**Student:** Why should one curve cover every stripline? There are three parameters.

**Lecturer:** Take a lossless TEM line: a perfectly conducting strip of zero thickness and width $w$, midway between infinite ground planes a distance $b$ apart, in a uniform nonmagnetic dielectric $\varepsilon_r$. The capacitance per length $C$ depends on $\varepsilon=\varepsilon_0\varepsilon_r$, $w$ and $b$, so $C/\varepsilon$ is a function of $u=w/b$. With $Z_0=\sqrt{\mu_0\varepsilon}/C$ and $\eta_0=\sqrt{\mu_0/\varepsilon_0}$,

$$Z_0=\frac{\eta_0}{4\sqrt{\varepsilon_r}}\,g(u),\qquad g=\frac{4\varepsilon}{C}.$$

**Student:** That leaves $g$ unknown.

**Lecturer:** By symmetry, treat the upper half, with the strip's centre at $z=0$. The map $\zeta=\tanh(\pi z/b)$ sends it to a half-plane, the strip to $|\zeta|<k$ and the ground to $|\zeta|>1$, where $k=\tanh(\pi u/2)$. Then $\zeta=k\,\mathrm{sn}(s,k)$ gives a rectangle of half-width $K(k)$ and height $K(k')$, with $k'=\mathrm{sech}(\pi u/2)$. No flux crosses its sides. Here $K$ is the complete elliptic integral with the modulus as argument. Two halves give $C=4\varepsilon K(k)/K(k')$, so

$$g=\frac{K(k')}{K(k)}.$$

**Student:** For a narrow strip, doesn't $g$ just blow up?

**Lecturer:** Logarithmically. For small $k$, $K(k)\simeq\frac{\pi}{2}(1+\frac{k^2}{4})$ and $K(k')\simeq L+\frac{k^2}{4}(L-1)$, with $L=\ln(4/k)$. The ratio is $\frac{2}{\pi}(L-\frac{k^2}{4})$. Expanding $k=\tanh(\pi u/2)$ gives

$$g\simeq\frac{2}{\pi}\left[\ln\frac{8}{\pi u}+\frac{\pi^2u^2}{48}\right],\qquad u\to0.$$

**Student:** And a wide strip is a pair of plate capacitors, $g=1/u$?

**Lecturer:** To leading order. For the edges, set $p=e^{-\pi u}$, so $k'=2\sqrt p/(1+p)$. Landen's transformation gives $2/g=K(\sqrt{1-p^2})/K(p)$. The same two expansions, now in $p$, yield

$$\frac1g\simeq u+\frac{2\ln2}{\pi}-\frac{e^{-2\pi u}}{4\pi},\qquad u\to\infty.$$

**Student:** You've varied $w$. What about $b$ and $\varepsilon_r$?

**Lecturer:** Small $b$ is large $u$: $g\simeq\frac bw\left(1-\frac{2\ln2}{\pi}\frac bw\right)$. Large $b$ is small $u$, so $Z_0$ grows as $\ln b$. For $\varepsilon_r=1+\chi$ with small $\chi$, $Z_0$ changes by the factor $1-\chi/2$. At large $\varepsilon_r$ it still follows $\varepsilon_r^{-1/2}$, so this parameter has no crossover.

**Student:** Then where does narrow become wide?

**Lecturer:** That depends on the criterion:

- The narrow form $\frac2\pi\ln\frac{8}{\pi u}$ equals the wide form $1/(u+\frac{2\ln2}{\pi})$ at $u=$ 0.348.
- The plate term $u$ equals the edge term $\frac{2\ln2}{\pi}$ at $u=$ 0.441.
- $g=1$ when $k=k'$, at $u=\frac2\pi\operatorname{arsinh}1=$ 0.561.

**Student:** My strip is 200 µm wide in PTFE laminate, with planes 500 µm apart. Which regime is that?

**Lecturer:** Model the laminate with an assumed $\varepsilon_r=$ 2.1. Then $u=$ 0.40, between the first two crossovers. The model's impedances are:

- full formula: 77.87 Ω
- narrow form: 76.59 Ω; with its correction, 77.95 Ω
- wide form: 77.25 Ω; with its correction, 77.85 Ω
- plates alone: 162.5 Ω

**Student:** So the wide form beats the narrow one, though the edge term exceeds the plate term?

**Lecturer:** Yes. The wide form contains the edge term; what it omits is the exponential, which at this $u$ lowers $1/g$ by about 0.77 percent.

The relative deviation from the full $g$, taken as a magnitude, is plotted against $u$ for the narrow and wide forms, with and without their corrections; it is the same for every $\varepsilon_r$. The uncorrected curves cross at $u=$ 0.348, where the two forms are equal, and your strip lies just to the right, where the wide form is the closer one. Each correction reduces the deviation over the whole range shown.

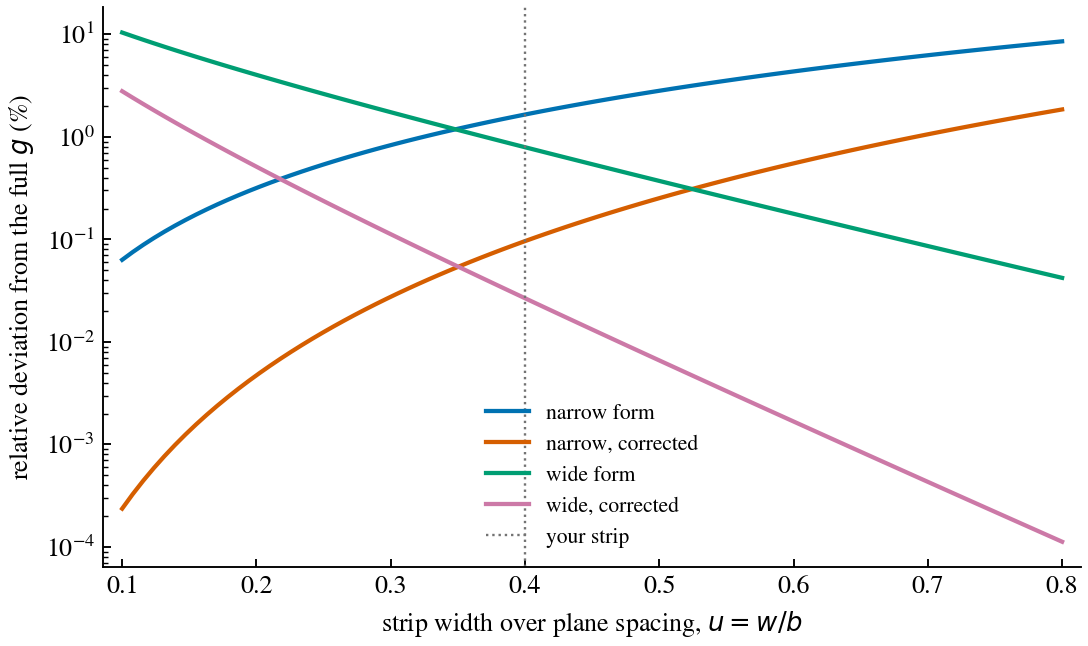

